\section*{The Austin--Heine--Sham theorem and the cancellation form}

\subsection*{1. Statement and conventions}

A one-electron Hamiltonian $H=T+V$ acts in a space of finite dimension $N$. The kinetic part $T$ and the potential $V$ are Hermitian. The eigenvectors of $H$ are orthonormal and fall into two sets: $m$ core states $|c\rangle$ with energies $E_c$, and $N-m$ valence states $|v\rangle$ with energies $E_v$. No core energy equals a valence energy. The inner product is linear in its right-hand member, and the core projector is
\begin{equation}
P=\sum_c |c\rangle\langle c| .
\end{equation}
Choose one vector $|F_c\rangle$, with the dimension of energy and independent of the eigenvalue sought, for each core state. Define
\begin{equation}
H_{\rm ps}=H+\sum_c |c\rangle\langle F_c| ,\qquad
V_{\rm ps}=V+\sum_c |c\rangle\langle F_c| .
\end{equation}
The result has two parts.
\begin{enumerate}
\item Every valence energy $E_v$ is an eigenvalue of $H_{\rm ps}$, whatever the vectors $F_c$ are.
\item The choice $|F_c\rangle=-V|c\rangle$ gives the cancellation form
\begin{equation}
V_{\rm ps}=(1-P)V .
\end{equation}
\end{enumerate}
The theorem thus lets the potential be changed while the valence levels stay fixed. The second part uses this freedom to remove from $V\varphi$ everything that the core states can represent.

\subsection*{2. A three-level model of a semiconductor atom}

Take an $s$ channel of one atom in a model semiconductor. Its reduced radial function $u(r)$ is sampled at three points with spacing $d$, and it is zero at the next point on either side. Point 1 is the core region; points 2 and 3 lie outside it. The second difference turns $-(\hbar^2/2m_e)\,d^2/dr^2$ into
\begin{equation}
T=t\begin{pmatrix}2&-1&0\\-1&2&-1\\0&-1&2\end{pmatrix},\qquad
t=\frac{\hbar^2}{2m_e d^2},
\end{equation}
and the local potential is diagonal:
\begin{equation}
V=-t\begin{pmatrix}w_1&0&0\\0&w_2&0\\0&0&w_3\end{pmatrix}.
\end{equation}
The assumed parameters are $t=$ 10 eV, $w_1=$ 10, $w_2=$ 2 and $w_3=$ 1.5. The spacing that belongs to this $t$ is 0.617 \AA. All numbers below belong to this model.

Write an eigenvalue as $\varepsilon t$ and an unnormalised eigenvector as $(u_1,u_2,u_3)$. The first and third rows of the eigenvalue equation read
\begin{equation}
(2-w_1-\varepsilon)u_1=u_2,\qquad (2-w_3-\varepsilon)u_3=u_2 .
\end{equation}
If $u_2$ were zero, the second row would require $u_3=-u_1\neq0$, and the two equations above would then require $w_1=w_3$. The assumed values differ, so $u_2=1$ may be set:
\begin{equation}
u=\left(\frac{1}{2-w_1-\varepsilon},\;1,\;\frac{1}{2-w_3-\varepsilon}\right).
\end{equation}
The lowest level, at −81.2 eV, is taken as the one core state. Its normalised components are $c_1=$ 0.992, $c_2=$ 0.124 and $c_3=$ 0.0144. The other two levels are the valence levels.

\subsection*{3. First derivation: left eigenvectors and least norm}

\paragraph{The eigenvalues.} Let $H_{\rm ps}$ act to the left on a valence state. Since $H$ is Hermitian, $\langle v|H=E_v\langle v|$. Since $\langle v|c\rangle=0$, the added term drops out:
\begin{equation}
\langle v|H_{\rm ps}=E_v\langle v|+\sum_c\langle v|c\rangle\langle F_c|=E_v\langle v| .
\end{equation}
For every vector $|\chi\rangle$ it follows that
\begin{equation}
\langle v|(H_{\rm ps}-E_v)|\chi\rangle=0 .
\end{equation}
The image of $H_{\rm ps}-E_v$ is therefore orthogonal to $|v\rangle$ and has dimension at most $N-1$. By the rank--nullity theorem there is a nonzero vector $|\varphi\rangle$ with
\begin{equation}
H_{\rm ps}|\varphi\rangle=E_v|\varphi\rangle .
\end{equation}
This proves the first part. If $g$ orthonormal valence states share the energy $E_v$, the image is orthogonal to all of them, and there are at least $g$ independent solutions.

\paragraph{The pseudo-state.} Let $E_v$ be nondegenerate among the valence levels. Projecting the last equation on another valence state $v'$ gives $(E_{v'}-E_v)\langle v'|\varphi\rangle=0$, so $\langle v'|\varphi\rangle=0$. Hence
\begin{equation}
|\varphi\rangle=\alpha|v\rangle+\sum_c a_c|c\rangle .
\end{equation}
Projection on a core state gives
\begin{equation}
\sum_{c'}(B_{cc'}-E_v\delta_{cc'})a_{c'}=-\alpha\langle F_c|v\rangle,\qquad
B_{cc'}=E_c\delta_{cc'}+\langle F_c|c'\rangle .
\end{equation}
Suppose $E_v$ is not an eigenvalue of $B$. Then $\alpha=0$ would force all $a_c=0$, so $\alpha\neq0$ and one may set $\alpha=1$. For one core state,
\begin{equation}
a=\frac{\langle F|v\rangle}{E_v-E_c-\langle F|c\rangle} .
\end{equation}
The pseudo-state is the valence state plus an admixture of core states, and $(1-P)|\varphi\rangle=|v\rangle$ recovers the valence state.

\paragraph{The cancellation form.} Fix a vector $|\varphi\rangle$ and ask which $F_c$ make $V_{\rm ps}|\varphi\rangle$ as short as possible. Split $V|\varphi\rangle$ with $P$ and $1-P$:
\begin{equation}
V_{\rm ps}|\varphi\rangle=(1-P)V|\varphi\rangle+\sum_c|c\rangle\bigl(\langle c|V|\varphi\rangle+\langle F_c|\varphi\rangle\bigr).
\end{equation}
The two parts are orthogonal, so their squared norms add:
\begin{equation}
\|V_{\rm ps}\varphi\|^2=\|(1-P)V\varphi\|^2+\sum_c\bigl|\langle c|V|\varphi\rangle+\langle F_c|\varphi\rangle\bigr|^2 .
\end{equation}
The first term does not depend on $F_c$. The second reaches its least value, zero, when $\langle F_c|\varphi\rangle=-\langle c|V|\varphi\rangle$. Demanding this for every $|\varphi\rangle$ fixes the vectors:
\begin{equation}
\langle F_c|=-\langle c|V,\qquad |F_c\rangle=-V|c\rangle .
\end{equation}
Insertion in the definition of $V_{\rm ps}$ gives $V_{\rm ps}=V-PV=(1-P)V$, the second part of the result.

\subsection*{4. Second derivation: secular determinant and core rows}

\paragraph{The eigenvalues.} Collect the core states as columns of an $N\times m$ matrix $C$ and the vectors $F_c$ as columns of an $N\times m$ matrix $G$. Let $D$ be the diagonal matrix of the core energies. Then
\begin{equation}
HC=CD,\qquad C^\dagger C=1,\qquad H_{\rm ps}=H+CG^\dagger .
\end{equation}
Take a number $x$ that is not an eigenvalue of $H$. From $(H-x)C=C(D-x)$ follows $(H-x)^{-1}C=C(D-x)^{-1}$, and therefore
\begin{equation}
H_{\rm ps}-x=(H-x)\bigl[1+C(D-x)^{-1}G^\dagger\bigr].
\end{equation}
Sylvester's identity $\det(1+XY)=\det(1+YX)$, valid for an $N\times m$ matrix $X$ and an $m\times N$ matrix $Y$, reduces the second factor to an $m\times m$ determinant:
\begin{equation}
\det(H_{\rm ps}-x)=\det(H-x)\,\det\bigl[1+G^\dagger C(D-x)^{-1}\bigr].
\end{equation}
The first factor on the right is $\det(D-x)\prod_v(E_v-x)$. Multiplying its core part into the second determinant gives
\begin{equation}
\det(H_{\rm ps}-x)=\det\bigl(D+G^\dagger C-x\bigr)\prod_v(E_v-x).
\end{equation}
Both sides are polynomials in $x$. They agree at all but finitely many $x$, hence at every $x$. Each valence energy is a root of the secular determinant whatever $G$ is, which proves the first part again.

The formula also locates the remaining $m$ eigenvalues: they are those of $D+G^\dagger C$. For one core state the remaining eigenvalue is
\begin{equation}
E_c+\langle F|c\rangle .
\end{equation}
The choice of $F$ thus moves the core level and leaves the valence levels in place.

\paragraph{The cancellation form.} Now require that $V_{\rm ps}$ produce no core component from any vector. In matrix form this condition is $C^\dagger V_{\rm ps}=0$. With $V_{\rm ps}=V+CG^\dagger$ and $C^\dagger C=1$ it becomes
\begin{equation}
C^\dagger V+G^\dagger=0,\qquad G=-VC .
\end{equation}
Since $P=CC^\dagger$,
\begin{equation}
V_{\rm ps}=V-CC^\dagger V=(1-P)V .
\end{equation}
The block that holds the remaining eigenvalues turns into
\begin{equation}
D+G^\dagger C=C^\dagger HC-C^\dagger VC=C^\dagger TC .
\end{equation}
The core levels are replaced by the eigenvalues of the kinetic energy within the core space. If $T$ is positive definite, these are all positive, so a negative valence energy cannot coincide with one of them. For one core state the replaced level is $K=\langle c|T|c\rangle$.

\subsection*{5. What cancels inside the core}

Let $Q$ project on the core region of space. The quantity of interest is the part of $V_{\rm ps}\varphi$ inside it, $Q(1-P)V\varphi$. Suppose first that the core states vanish outside the region, so that $QP=PQ=P$. Then
\begin{equation}
Q(1-P)V\varphi=QV\varphi-PQV\varphi=(1-P)\,QV\varphi .
\end{equation}
What survives inside is the part of the inner $V\varphi$ that the core states do not span. If they span it completely, $V_{\rm ps}\varphi$ vanishes there.

Core states with tails leave a remainder. Take one core state and suppose that $V\varphi$ is proportional to it inside the region: $V\varphi=b\,c+r$ with $Qr=0$. Since $(1-P)c=0$,
\begin{equation}
Q(1-P)V\varphi=Q(1-P)r=-\,Qc\,\langle c|r\rangle .
\end{equation}
The vector $r$ lies outside, so only the tail $(1-Q)c$ enters the inner product. The Cauchy--Schwarz inequality gives
\begin{equation}
\|Q(1-P)V\varphi\|\le\|Qc\|\,\|(1-Q)c\|\,\|r\| .
\end{equation}
In the three-level model the core region is a single point and $c_1\neq0$, so $b=V_1\varphi_1/c_1$ achieves $Qr=0$ for every $\varphi$, where $V_i=-w_it$. The inner component follows directly from $(1-P)V$:
\begin{equation}
(V_{\rm ps}\varphi)_1=(1-c_1^2)V_1\varphi_1-c_1\bigl(c_2V_2\varphi_2+c_3V_3\varphi_3\bigr).
\end{equation}
The first term is the strong core potential reduced by the factor $1-c_1^2$, which is 0.0156 here. The second is the contribution of the tails.

\subsection*{6. The numbers of the model}

To test an arbitrary choice, take the assumed vector $F=t\,(g_1,g_2,g_3)$ with $g_1=$ 0.7, $g_2=$ −1.2 and $g_3=$ 0.4. The table lists the eigenvalues in eV, found as roots of each characteristic polynomial.

\begin{center}
\begin{tabular}{lccc}
Operator & Lower valence & Upper valence & Remaining \\
\hline
$H$ & -6.979 & 13.227 & -81.249 \\
$H_{\rm ps}$, assumed $F$ & -6.979 & 13.227 & -75.732 \\
$H_{\rm ps}$, $F=-Vc$ & -6.979 & 13.227 & 17.506 \\
\end{tabular}
\end{center}

The valence columns agree, while the last column changes from row to row. In the cancellation form the remaining level is $K$ and lies above both valence levels. The lower valence level has become the lowest level of the problem.

The plot below shows the three eigenvalues of $H_{\rm ps}$ for $F=-\lambda Vc$, from $\lambda=0$, the original $H$, to $\lambda=1$, the cancellation form, with $t=$ 10 eV, $w_1=$ 10, $w_2=$ 2 and $w_3=$ 1.5 held fixed. The remaining level rises linearly from −81.2 eV to 17.5 eV and crosses both valence levels, which do not move. Once it has passed the lower valence level, that level is the lowest of the three.

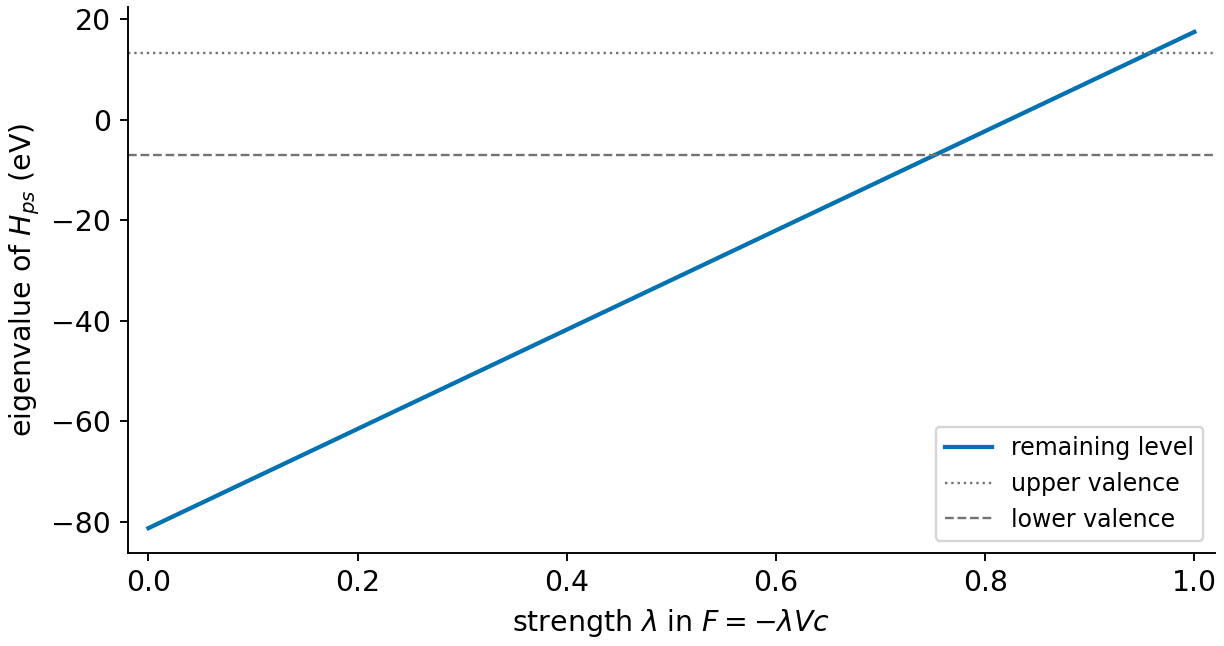

For this lower level the formula of Section 3, with $F=-Vc$, gives the core admixture
\begin{equation}
a=\frac{\langle c|V|v\rangle}{K-E_v},
\end{equation}
because $E_c+\langle F|c\rangle=K$. Its value is 0.341. The two states compare as follows.

\begin{center}
\begin{tabular}{lccc}
Vector & Point 1 & Point 2 & Point 3 \\
\hline
$v$ & −0.105 & 0.763 & 0.637 \\
$\varphi=v+a\,c$ & 0.234 & 0.806 & 0.642 \\
$V\varphi$ (eV) & −23.4 & −16.1 & −9.63 \\
$V_{\rm ps}\varphi$ (eV) & 1.75 & −13.0 & −9.27 \\
\end{tabular}
\end{center}

The valence state changes sign between points 1 and 2, as its orthogonality to the positive core state demands of at least one pair of points. The pseudo-state has one sign throughout. At point 1 the magnitude of $V_{\rm ps}\varphi$ is 0.0751 times that of $V\varphi$, less than a tenth, and its sign is reversed: the tail term outweighs the reduced core potential. Over all three points the norm falls from 30.0 eV to 16.0 eV. The potential outside the core therefore supplies most of what is left.

\subsection*{7. What each route assumes}

\paragraph{Common premises.} Both routes use a finite-dimensional space and vectors $F_c$ that do not depend on the eigenvalue. Neither requires $H_{\rm ps}$ to be Hermitian. The Hermiticity of $V$ enters when $\langle c|V$ is rewritten as the bra of $V|c\rangle$.

\paragraph{First route.} The eigenvalue proof needs $\langle v|H=E_v\langle v|$, $\langle v|c\rangle=0$ and the rank--nullity theorem. It does not use $H|c\rangle=E_c|c\rangle$, so it also holds when the $|c\rangle$ are approximate core states, provided they are orthogonal to the valence state in question. The explicit pseudo-state needs more: true core eigenstates, a nondegenerate $E_v$, and an $E_v$ that is not an eigenvalue of $B$. The cancellation form follows from least norm of $V_{\rm ps}\varphi$, demanded for every fixed $\varphi$.

\paragraph{Second route.} The determinant proof needs core states that are eigenstates of $H$, because it uses $HC=CD$, and a complete set of eigenvalues to factor $\det(H-x)$. In return it gives the whole spectrum of $H_{\rm ps}$ with algebraic multiplicities, including the displaced core levels. It does not construct the pseudo-state. The cancellation form follows from the condition $C^\dagger V_{\rm ps}=0$, without a minimisation.